Dear colleague,

For three mutually conflicting contacts, the plain linear programme for two masks returns zero conflicts, while the programme with odd-cycle inequalities returns the true value, one. For n mutually conflicting contacts of equal cost, the strengthened bound remains exact at n = 4, falls short from n = 5 on, and tends to two thirds of the truth.

Model and dimensions

Treat the contacts as points in a plane, with separations rᵢⱼ no smaller than a spacing p. Two contacts conflict if rᵢⱼ < d; such a pair is an edge of the conflict graph. Each contact goes whole onto mask xᵢ = 0 or 1, and none is assigned in advance. An edge with both ends on one mask costs wᵢⱼ > 0. The true optimum T is the minimum of Σ wᵢⱼcᵢⱼ over the edges, subject to

cᵢⱼ ≥ xᵢ + xⱼ − 1,  cᵢⱼ ≥ 1 − xᵢ − xⱼ.  (1)

Together these say cᵢⱼ ≥ |xᵢ + xⱼ − 1|, which is 1 for a shared mask and 0 otherwise.

Scaling all lengths together leaves the graph unchanged, and scaling all costs multiplies the optimum by the same factor. Measure costs in a fixed unit, so that unit costs count conflicts. The parameters left are n, the cost ratios, the shape of the layout and λ = d/p.

The two relaxations

The plain relaxation allows 0 ≤ xᵢ ≤ 1; call its optimum P. By (1) no cᵢⱼ is negative, and xᵢ = 1/2 permits every cᵢⱼ = 0. Hence P = 0 for every graph and all costs.

Two masks cannot alternate around a cycle of odd length, so every real assignment obeys

Σ cᵢⱼ ≥ 1, summed along any odd cycle.  (2)

Add all these inequalities to the relaxation and call the optimum L. Then P ≤ L ≤ T. Since xᵢ = 1/2 reduces (1) to cᵢⱼ ≥ 0, L follows from (2) and non-negativity. For L > 0, define the integrality gap as the ratio G = T/L, and write Δ = T − L for the difference.

Your three contacts

Let w be the smallest of the three costs. Inequality (2) gives Σ wᵢⱼcᵢⱼ ≥ w Σ cᵢⱼ ≥ w. Putting the cheapest pair on one mask and the third contact on the other costs w. Thus L = T = w at every cost ratio, while P misses the whole cost.

Take r₁₂ = 40 nm, r₁₃ = 44 nm and r₂₃ = 50 nm, with an assumed conflict distance d = 60 nm. Unit costs give P = 0 and L = T = 1. With an assumed graded cost wᵢⱼ = 1 − rᵢⱼ/d, the model's three costs are 0.333, 0.267 and 0.167. Contacts 2 and 3 then share a mask, and L = T = 0.167.

To vary d, put δ = d/r₂₃ − 1, here 0.200. For δ ≤ 0 the longest edge is absent, no cycle remains, and T = 0. For δ > 0 the graded cost gives

L = T = δ/(1 + δ).

This is δ − δ² + … just above threshold and 1 − 1/δ + … at large δ. The leading terms, δ and 1, cross at δ = 1, or d = 100 nm.

The number of contacts

Let n ≥ 3 contacts all conflict with one another, at unit cost. Put sᵢ = 2xᵢ − 1 and S = Σ sᵢ. The number of pairs sharing a mask is

Σ (1 + sᵢsⱼ)/2 = n(n − 1)/4 + (S² − n)/4,

with the sum over i < j. The least S² is ε, where ε = 0 for even n and 1 for odd n. Therefore

T = (n² − 2n + ε)/4 = ⌊(n − 1)²/4⌋.  (3)

For L, add (2) over all n(n − 1)(n − 2)/6 triangles. Each edge lies in n − 2 of them, so Σ cᵢⱼ ≥ n(n − 1)/6. The choice cᵢⱼ = 1/3 attains this value and satisfies (2), because every odd cycle has at least three edges. Hence

L = n(n − 1)/6.  (4)

The longer odd cycles thus add nothing to the triangles here. Subtracting and dividing (3) and (4) gives

Δ = (n² − 4n + 3ε)/12,  G = (3/2)(1 − 1/m),

where m is the largest odd integer not exceeding n. The first cases are:

n = 3:  T = 1,  L = 1.00,  G = 1.000
n = 4:  T = 2,  L = 2.00,  G = 1.000
n = 5:  T = 4,  L = 3.33,  G = 1.200
n = 6:  T = 6,  L = 5.00,  G = 1.200
n = 7:  T = 9,  L = 7.00,  G = 1.286

At small n, Δ equals (n − 1)(n − 3)/12 for odd n and n(n − 4)/12 for even n, so the gap opens at n = 5. Because T is an integer, you may round L up, which still recovers T at n = 5. From n = 6 on, Δ ≥ 1 and rounding falls short.

At large n, G = 3/2 − 3/(2n) for odd n, and G = 3/2 − 3/(2n) − 3/(2n²) − … for even n. The limit 3/2 arises because the best assignment leaves asymptotically half of all pairs on a shared mask, while the relaxation charges a third. G first passes 5/4, midway between its extremes, at n = 7.

The gap climbs in pairs, each even n repeating the value of the odd n before it, as the plot of G against n at unit cost shows. The first pair, n = 3 and 4, sits at G = 1, where the bound is exact. The odd n lie on the curve 3/2 − 3/(2n), which rises steeply at first and then approaches 3/2 slowly from below.

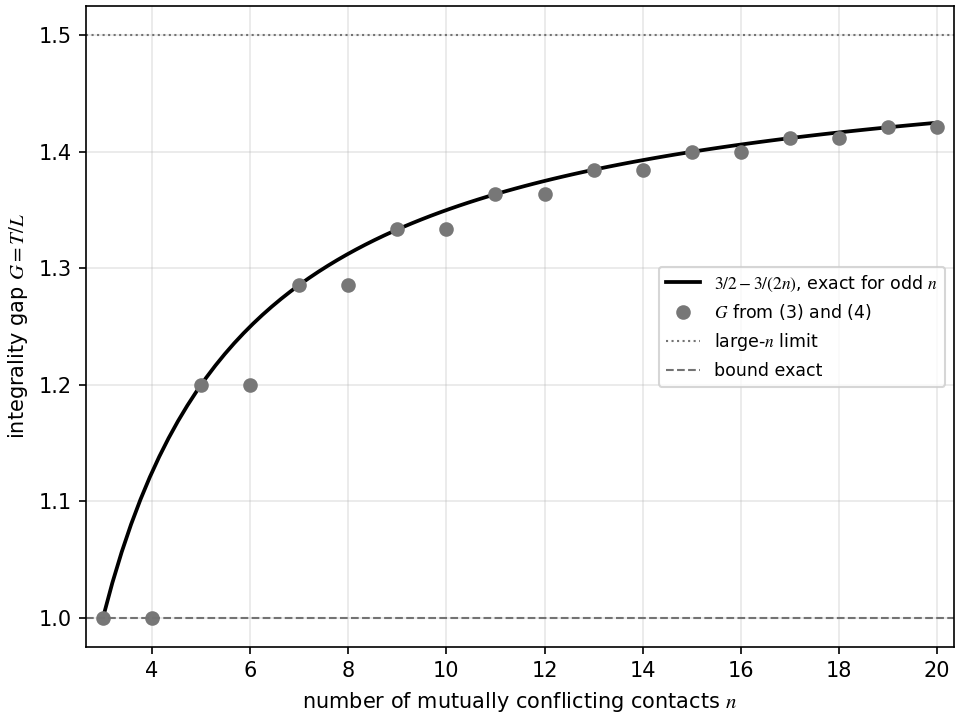

The cost ratio

The triangle has no gap at any cost ratio, so take five mutually conflicting contacts. Give one pair the cost t > 0 and the other nine unit cost. A split into three and two leaves four conflicts, which may include the special pair or avoid it. Other splits leave at least six conflicts and cost at least 5. So T = min(3 + t, 4).

Averaging a relaxed optimum over the permutations that preserve the costs keeps it feasible and optimal. We may therefore give cᵢⱼ three values: a on the special pair, b on the six edges joining it to the other contacts, and f on the three edges among those. The triangles require

a + 2b ≥ 1,  f + 2b ≥ 1,  3f ≥ 1.

The five-cycles require a + 2b + 2f ≥ 1 and 4b + f ≥ 1, which follow already. The cost ta + 6b + 3f is least for a = max(0, 1 − 2b) and f = max(1/3, 1 − 2b). It is then piecewise linear in b, with slopes −2t, 6 − 2t and 6, and corners at b = 1/3 and b = 1/2. The corner values give L = min(3 + t/3, 4), so

G = 1 + 2t/(9 + t) for t ≤ 1,
G = 12/(9 + t) for 1 ≤ t ≤ 3,
G = 1 for t ≥ 3.

At small t the gap opens as G = 1 + 2t/9 − 2t²/81 + …. It peaks at 6/5 for equal costs and closes as 1 + (3 − t)/12 + … when t approaches 3 from below. Beyond t = 3 the relaxation sets a = 0, and the bound is exact with no correction.

The conflict distance

The ratio λ limits how many contacts can conflict mutually. Three can do so when λ > 1, as an equilateral triangle shows.

Four points in convex position have an interior angle of at least π/2, and five have one of at least 3π/5. Otherwise one point lies in the triangle of three others and sees two of them under at least 2π/3. By the law of cosines, an angle θ ≥ π/2 between legs no shorter than p spans a distance of at least 2p sin(θ/2). Four mutually conflicting contacts therefore need λ > √2, and five need λ > 2 sin(3π/10) = 1.618. The square and the regular pentagon of side p show that both thresholds are sharp.

For large λ, let N be the size of the largest possible group. Discs of diameter p around its contacts do not overlap, and their union has diameter at most d + p. The isodiametric inequality, by which a disc has the greatest area for a given diameter, gives N ≤ (1 + λ)². Conversely, an open disc of diameter d on a triangular lattice of spacing p holds πλ²/(2√3) points on average over its positions, so some position holds at least that many. At unit cost, the difference Δ for the largest group thus lies between π²λ⁴/144 and λ⁴/12 to leading order, while G tends to 3/2.

With your smallest separation as the spacing, p = 40 nm, four mutually conflicting contacts become possible above d = 56.6 nm and five above d = 64.7 nm. The assumed d gives λ = 1.50, between the two thresholds. In this model a mutually conflicting group therefore has at most four members, and for such a group, taken alone at equal costs, the odd-cycle bound is the true minimum.